# Does atomic selenium move the pressure minimum over CdSe?

**Question**

I am modelling solid CdSe at 1150 K in a closed ampoule that was evacuated before heating. I take the vapour to be Cd and Se₂, so with A = Cd and B = Se the equilibrium is

$$\mathrm{AB(s)} \rightleftharpoons \mathrm{A(g)} + \tfrac12\,\mathrm{B_2(g)}, \qquad K = p_A\,p_{B_2}^{1/2}.$$

Minimising $p_A + p_{B_2}$ at fixed $K$, I find $p_A = 2p_{B_2}$ and $P_{\min} = 3(K/2)^{2/3}$. But Se₂ can split into Se atoms, and I have left those out. Where exactly did I use that, and how far does the minimum move if I put them in?

I have no measured equilibrium constants, so my model uses assumed values: $K$ = 60 Pa$^{3/2}$ for the reaction above, and $K_d = p_B^2/p_{B_2}$ = 0.0001 Pa for $\mathrm{B_2} \rightleftharpoons 2\mathrm{B}$.

---

**Answer**

You used it in one place: the sum that you minimised. The relation between $p_A$ and $p_{B_2}$ survives unchanged. To first order, the minimum pressure rises by the pressure that the B atoms have at your old minimum. In your model that is 0.107 % of $P_{\min}$. The condition $p_A = 2p_{B_2}$ becomes $p_A = 2p_{B_2} + p_B$.

I keep your other premises: an ideal gas, a solid of fixed composition AB whose chemical potential depends on temperature alone, and no vapour species besides A, B₂ and B. Pressures are not divided by a standard pressure, so $K$ and $K_d$ carry units. All numbers below belong to the model with your assumed constants and are not measured properties of CdSe.

## Where the assumption enters

Equilibrium between the solid and its vapour requires

$$\mu_A + \tfrac12\,\mu_{B_2} = \mu_{AB}.$$

In an ideal gas each $\mu_i$ depends on $T$ and on $p_i$ alone, through $kT\ln p_i$. At fixed $T$ the product $p_A\,p_{B_2}^{1/2}$ is therefore fixed, whatever other species share the volume. Adding B atoms does not touch this step.

The next step is different. Writing $P = p_A + p_{B_2}$ says that every B atom in the vapour is bound in a dimer. With free atoms present, the total pressure is

$$P = p_A + p_{B_2} + p_B .$$

The new term is not free to vary by itself. Equilibrium between dimers and atoms, $\mu_{B_2} = 2\mu_B$, gives $p_B = (K_d\,p_{B_2})^{1/2}$. One variable is left, and a convenient choice is $s = p_{B_2}^{1/2}$:

$$P(s) = \frac{K}{s} + s^2 + \kappa s, \qquad \kappa = K_d^{1/2}.$$

Your calculation is the case $\kappa = 0$. Its minimum lies at $s_0 = (K/2)^{1/3}$, with

$$p_0 \equiv s_0^2 = (K/2)^{2/3}, \qquad p_{B_2} = p_0, \quad p_A = 2p_0, \quad P_0 = 3p_0 .$$

## The new condition for the minimum

Multiply the derivative by $s$:

$$s\,\frac{dP}{ds} = -\frac{K}{s} + 2s^2 + \kappa s = -p_A + 2p_{B_2} + p_B .$$

It vanishes when

$$\boxed{\,p_A = 2p_{B_2} + p_B\,}$$

Since $P''(s) = 2\,(1 + K/s^3) > 0$, this stationary point is the one minimum for $s > 0$.

The condition counts atoms. In a volume $V$ at temperature $T$, the vapour holds $p_A V/kT$ atoms of A and $(2p_{B_2} + p_B)V/kT$ atoms of B. The minimum therefore lies where the vapour has the composition of the solid. Your form $p_A = 2p_{B_2}$ says the same thing for a vapour without free B atoms.

This also settles which state your ampoule takes. All the vapour came from a solid of composition AB, and the remaining solid still has that composition. The vapour must then contain equal numbers of A and B atoms, so the ampoule sits at the minimum, with the free atoms included.

## The first correction

Measure $s$ in units of the old solution, $s = s_0 u$, and define

$$\varepsilon = \frac{\kappa}{s_0} = \left(\frac{K_d}{p_0}\right)^{1/2}.$$

This is the ratio $p_B/p_{B_2}$ at the old minimum. Using $K = 2s_0^3$,

$$\frac{P}{p_0} = f(u) = \frac{2}{u} + u^2 + \varepsilon u, \qquad f'(u) = 0 \;\Longrightarrow\; 2u^3 + \varepsilon u^2 - 2 = 0 .$$

Insert $u = 1 + a\varepsilon + b\varepsilon^2 + \dots$ into the cubic. The terms of first order give $6a + 1 = 0$. Those of second order give $6a^2 + 6b + 2a = 0$. Hence

$$u = 1 - \frac{\varepsilon}{6} + \frac{\varepsilon^2}{36} + \dots$$

For the minimum value $F(\varepsilon)$ of $f$, the derivative $dF/d\varepsilon$ equals $\partial f/\partial\varepsilon = u$, because $\partial f/\partial u$ vanishes there. Integrating from $F(0) = 3$,

$$F = 3 + \varepsilon - \frac{\varepsilon^2}{12} + \dots$$

and so

$$\boxed{\,P_{\min} = 3\left(\frac K2\right)^{2/3}\left[1 + \frac{\varepsilon}{3} - \frac{\varepsilon^2}{36} + \dots\right]\,}$$

The first-order rise is $\varepsilon p_0 = (K_d\,p_0)^{1/2}$, the pressure of B atoms at the old minimum. The separate pressures show how this comes about:

$$p_A = \frac{2p_0}{u} \approx 2p_0 + \frac{\varepsilon p_0}{3}, \qquad p_{B_2} = p_0u^2 \approx p_0 - \frac{\varepsilon p_0}{3}, \qquad p_B = \varepsilon p_0u \approx \varepsilon p_0 .$$

The gain in A cancels the loss in B₂ to first order, which leaves the B atoms as the net change.

### A bound on what the first order leaves out

At $u = 1$ the function equals $3 + \varepsilon$, and this point is not the minimum when $\varepsilon > 0$. So $F < 3 + \varepsilon$.

For a lower bound, use $2/u + u^2 \ge 3$, which is your original minimum. It gives $F \ge 3 + \varepsilon u$ at the solution $u$ of the cubic. Now put $1 - \varepsilon/6$ into the left side of the cubic:

$$2\left(1-\frac{\varepsilon}{6}\right)^3 + \varepsilon\left(1-\frac{\varepsilon}{6}\right)^2 - 2 = -\frac{\varepsilon^2}{6}\left(1 - \frac{\varepsilon}{9}\right).$$

For $0 < \varepsilon < 6$ this is negative while $1 - \varepsilon/6$ is positive. The left side of the cubic increases with $u$ for $u > 0$, so its root lies above $1 - \varepsilon/6$. Together,

$$3 + \varepsilon - \frac{\varepsilon^2}{6} < F < 3 + \varepsilon .$$

The first-order formula thus overestimates $P_{\min}$, by less than $\varepsilon^2/18$ of $P_0$.

## Size of the correction in your model

With your constants, $p_0$ = 9.65 Pa and $\varepsilon$ = 0.00322. Solving the cubic numerically gives these pressures:

| Quantity | Without B atoms (Pa) | With B atoms (Pa) |
|---|---:|---:|
| $p_A$ | 19.310 | 19.320 |
| $p_{B_2}$ | 9.6549 | 9.6445 |
| $p_B$ | 0 | 0.0311 |
| $P_{\min}$ | 28.965 | 28.996 |

The minimum rises by 0.0311 Pa, or 0.107 %. The first-order formula gives 0.107 %.

The minimum must also lie where the compound is stable. Take the condensed elements as pure, and assume that each would form at 100000 Pa of its own vapour species, A for one and B₂ for the other. The compound is then stable for $p_{B_2}$ between 3.60 × 10⁻⁷ Pa, where $p_A$ reaches its limit, and 100000 Pa. The corrected minimum lies inside this range. Counting the B atoms does not move the limits, because they are set by $p_A$ and $p_{B_2}$.

### If your dissociation constant is off

Since $\varepsilon \propto K_d^{1/2}$, the first-order correction grows as the square root of $K_d$. Here are your value and two larger assumed ones, all at the same $K$:

| $K_d$ (Pa) | $\varepsilon$ | First-order rise (%) | Rise from the cubic (%) | $p_A/p_{B_2}$ |
|---:|---:|---:|---:|---:|
| 0.0001 | 0.00322 | 0.107 | 0.107 | 2.003 |
| 0.01 | 0.0322 | 1.07 | 1.07 | 2.032 |
| 1 | 0.322 | 10.7 | 10.4 | 2.339 |

Setting $\varepsilon/3 = \delta$ gives $K_d = 9\delta^2p_0$. A first-order rise of 1 % therefore needs $K_d$ = 0.00869 Pa in this model.

Which way does the minimum move when free B atoms carry a noticeable share of the pressure? The total pressure is plotted against $p_{B_2}$ at fixed $K$ = 60 Pa$^{3/2}$, once without B atoms and once with them at the largest dissociation constant in the table, $K_d$ = 1 Pa. The B atoms raise the whole curve, and its minimum shifts to a lower dimer pressure, from 9.65 Pa to 8.70 Pa.

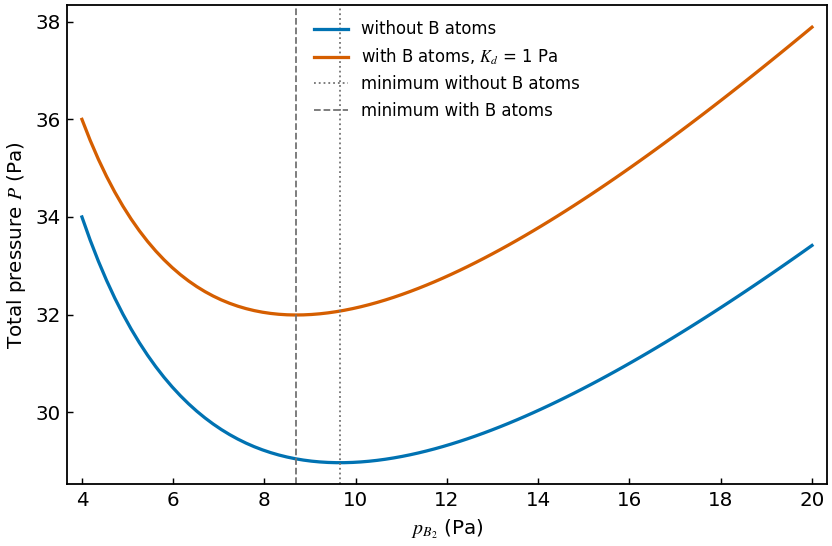

### If your temperature changes

Let $H$ be the standard enthalpy of $\mathrm{AB(s)} \to \mathrm{A} + \tfrac12\mathrm{B_2}$ per formula unit, and $D$ that of $\mathrm{B_2} \to 2\mathrm{B}$ per molecule. The van 't Hoff equation gives $d\ln K/dT = H/kT^2$ and $d\ln K_d/dT = D/kT^2$. Because $\varepsilon \propto K_d^{1/2}K^{-1/3}$,

$$\frac{d\ln\varepsilon}{dT} = \frac{1}{kT^2}\left(\frac D2 - \frac H3\right).$$

The relative correction grows with temperature when $D/2 > H/3$. For assumed values $H$ = 3.5 eV and $D$ = 3.5 eV, the slope at 1150 K corresponds to a relative increase of 5.12 % in $\varepsilon$ for a step of 10 K.

## What to change in your calculation

Keep $K = p_A\,p_{B_2}^{1/2}$, and replace $p_A = 2p_{B_2}$ by $p_A = 2p_{B_2} + p_B$. If you keep the old condition but include $p_B$ in the sum, you evaluate $f$ at $u = 1$ and obtain $P = (3 + \varepsilon)p_0$. This exceeds the true minimum by $\varepsilon^2p_0/12$ to leading order, so the total pressure is still right to first order in $\varepsilon$. The composition is not: at that point the vapour holds more B atoms than A atoms, and the excess corresponds to a pressure $\varepsilon p_0$, which is of first order.